## At what humidities do the pores of demethylated silica fill and empty?

I am modelling water uptake in a fully demethylated porous silica dielectric. My assumed model is:

- identical long cylindrical pores, open at both ends, of radius $a$ = 2 nm, with porosity $\phi$ = 0.3;
- completely wetted walls (zero contact angle) carrying a bound water layer of fixed thickness $t$ = 0.4 nm;
- incompressible water with surface tension $\gamma$ = 0.07 N/m and molar volume $V_m$ = 18 cm³/mol, both independent of pore size.

The sample sits in humid air at $T$ = 300 K and fixed total pressure $P$. At what relative humidities do the pores fill and empty, and how are the two related? How much water does the sample hold at a relative humidity of 60 %?

## Answer

**Equilibrium at a meniscus**

Treat the air as an ideal gas mixture that does not dissolve in the water. Let $x=p/p_0$, where $p$ is the water partial pressure and $p_0$ its value over flat water at the same $P$. Relative to that flat liquid, the vapour has chemical potential $RT\ln x$, with $R$ the gas constant.

Let $\kappa$ be the sum of the principal curvatures of the meniscus, positive for concave liquid. By the Young–Laplace law the liquid pressure is $P-\gamma\kappa$, which shifts its chemical potential by $-\gamma\kappa V_m$. Equating the two potentials gives the Kelvin equation:

$$\ln x=-\ell\kappa,\qquad \ell=\frac{\gamma V_m}{RT}.$$

**Filling**

The bound layer surrounds a gas core of radius $r=a-t$. Assume that this surface stays cylindrical until filling starts, so no liquid bridge nucleates earlier. Its principal curvatures are $1/r$ and zero, hence

$$\ln x_{\rm ads}=-\frac{\ell}{r}.$$

Just above this humidity, condensation narrows the core. That lowers the equilibrium humidity further, so condensation continues until the pore is full.

**Emptying**

The full pore has a meniscus at each mouth, which deepens as $x$ falls. With zero contact angle it recedes once it is a hemisphere of radius $r$, tangent to the bound layer. Both principal curvatures are then $1/r$, hence

$$\ln x_{\rm des}=-\frac{2\ell}{r}.$$

Since $r$ is the same on both branches, eliminating $\ell/r$ gives Cohan's square law:

$$\boxed{x_{\rm des}=x_{\rm ads}^2}$$

**Numbers**

The core radius is $r$ = 1.6 nm, and

$$\ell=\frac{1260\ \mathrm{J\,nm/mol}}{2494\ \mathrm{J/mol}}=0.505\ \mathrm{nm}.$$

Therefore

$$x_{\rm ads}=\exp\left(-\frac{0.505\ \mathrm{nm}}{1.6\ \mathrm{nm}}\right)=0.729,\qquad x_{\rm des}=x_{\rm ads}^2=0.532.$$

The model pores fill at **72.9 %** and empty at **53.2 %** relative humidity.

**Water content**

The humidity of 60 % lies between these thresholds, so the content depends on the path. Coming from below $x_{\rm des}$, the pores hold just the bound layer, and the water volume per sample volume is

$$w=\phi\left(1-\frac{r^2}{a^2}\right)=0.108.$$

Coming from above $x_{\rm ads}$, they are still full, and $w=\phi$ = 0.3.

To find the stable state, open a core in a full pore. Per unit length, this creates a surface $2\pi r$ and transfers $\pi r^2/V_m$ moles to the vapour, at a free-energy cost

$$g=2\pi r\gamma+\frac{\pi r^2}{V_m}RT\ln x=\frac{\pi r^2RT}{V_m}\ln\frac{x}{x_{\rm des}}.$$

Here $g$ = 0.839 eV/nm. It is positive, so the full pore is stable and the pore with an open core is metastable.

The water content $w$ is plotted against rising and falling relative humidity for $a$ = 2 nm, $t$ = 0.4 nm and $T$ = 300 K. It jumps from the bound layer's 10.8 % of the sample volume to 30 % at $x_{\rm ads}$ = 72.9 %, and drops back only at $x_{\rm des}=x_{\rm ads}^2$ = 53.2 %. Inside this hysteresis loop the upper branch is the stable one and the lower branch is metastable.

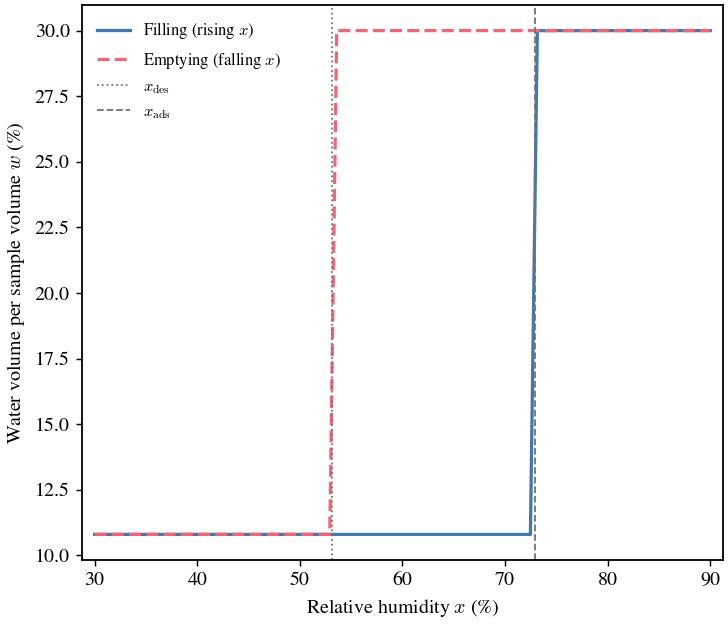

